# One floating node under beam and flood plasma

**The result.** An isolated surface under singly charged beam ions floats at

$$V_f=T_e\ln\frac{J_+}{J_{e0}},\qquad J_+=J_b(1+g)+J_i\le J_{e0}.$$

$V$ is measured from the flood plasma. $T_e$ means $k_BT/e$ in volts, numerically the electron temperature in eV. $J_b$, $J_i$ and $J_{e0}$ are magnitudes of the beam-ion, flood-ion and unretarded electron current densities; $g$ is the number of secondary electrons per beam ion.

**Why $1+g$?** Count current into the surface as positive. An arriving ion brings $+e$, and each departing electron also leaves $+e$ behind. For $V\le 0$, with a potential that rises monotonically towards the plasma, every secondary electron escapes. Take $J_b$, $J_i$ and $g$ as independent of $V$, and let every electron that arrives stick.

**Where does the exponential come from?** At the plane $V=0$, let the electrons moving towards the surface follow a Maxwellian, with density parameter $n$ normalised over both directions. In a collisionless planar sheath, those with normal speed above $v_0=\sqrt{-2eV/m_e}$ arrive:

$$J_e=en\int_{v_0}^{\infty}v\sqrt{\frac{m_e}{2\pi k_BT}}\,e^{-m_ev^2/2k_BT}\,dv=J_{e0}\,e^{V/T_e},\qquad J_{e0}=en\sqrt{\frac{k_BT}{2\pi m_e}}.$$

**Why stop at $V=0$?** For $V>0$ no electron is turned back, so the lower limit is zero and $J_e$ stays at $J_{e0}$. Slow secondaries now return, so the factor $1+g$ falls too.

**The smallest model.** Take one node with capacitance per area $C$ to a plate at fixed potential, and no leakage:

$$C\frac{dV}{dt}=J_+-J_{e0}e^{V/T_e},\qquad V(0)=0.$$

The substitution $u=e^{-V/T_e}$ makes this linear:

$$\frac{du}{dt}=\frac{J_{e0}-J_+u}{CT_e}.$$

With $r=J_{e0}/J_+$ and $\tau=CT_e/J_+$, the solution is

$$V(t)=-T_e\ln\!\left[r-(r-1)e^{-t/\tau}\right].$$

For $r>1$ the bracket rises from 1 to $r$, so $V$ stays in the range where the current law was derived.

**Numbers.** An As⁺ beam of 10 mA spread uniformly over 20 cm² gives $J_b=$ 0.500 mA/cm². The xenon-fed flood plasma has an electron temperature of 2 eV. Assumed model parameters are $n=$ 10⁹ cm⁻³, $J_i=$ 0.01 mA/cm², $g=$ 0.5 and $C=$ 3 × 10⁻⁷ F/cm². Then $J_{e0}=$ 3.79 mA/cm², $J_+=$ 0.760 mA/cm² and $\tau=$ 0.789 ms.

| Time | $V$ (V) | Net current into node (mA/cm²) |
|---|---:|---:|
| $0$ | 0 | −3.03 |
| $\tau$ | −2.52 | −0.317 |
| $t\to\infty$ | −3.21 | 0 |

**Comparison with the general statement.** As $t\to\infty$, the bracket tends to $r$ and $V\to-T_e\ln r=V_f$, which is the stated result. The capacitance sets the time taken and drops out of the final potential.

**Does a positive beam make the surface positive?** Here it makes the surface less negative. With the beam off and the flood currents unchanged, the node floats at $T_e\ln(J_i/J_{e0})=$ −11.9 V. The beam raises this by

$$T_e\ln\!\left[1+\frac{J_b(1+g)}{J_i}\right]=\text{8.66}\ \text{V},$$

and the sum is again $V_f$.

How does the floating potential change as the beam current is turned up? The plot shows $V_f$ against beam current for a beam area of 20 cm², with $T_e=$ 2.0 V, $n=$ 10⁹ cm⁻³, $J_i=$ 0.01 mA/cm² and $g=$ 0.5 held fixed. At small currents the curve stays close to the beam-off value; once the beam term outweighs $J_i$ it climbs logarithmically towards zero, remaining negative over the whole range shown.

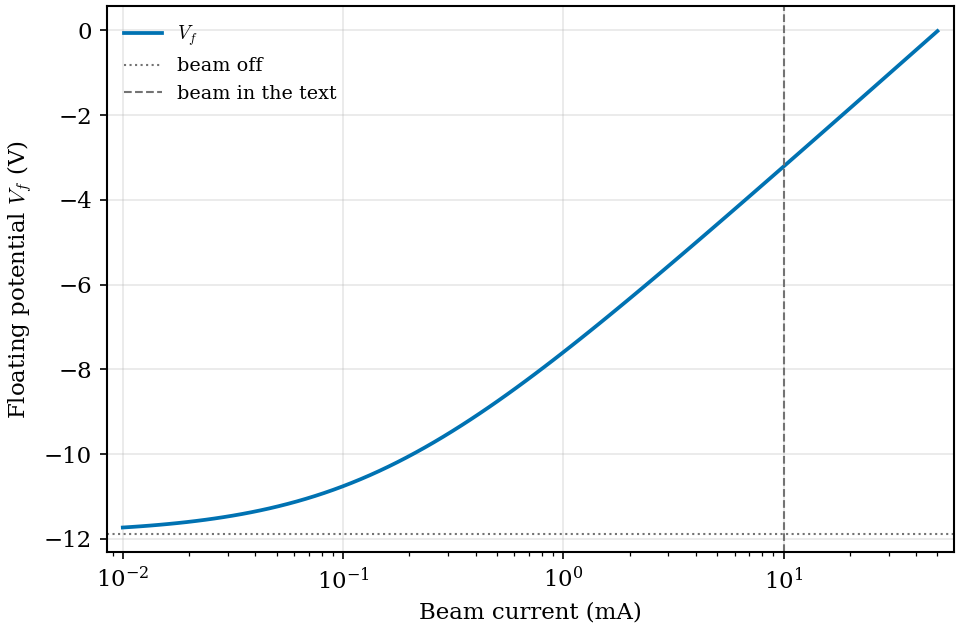

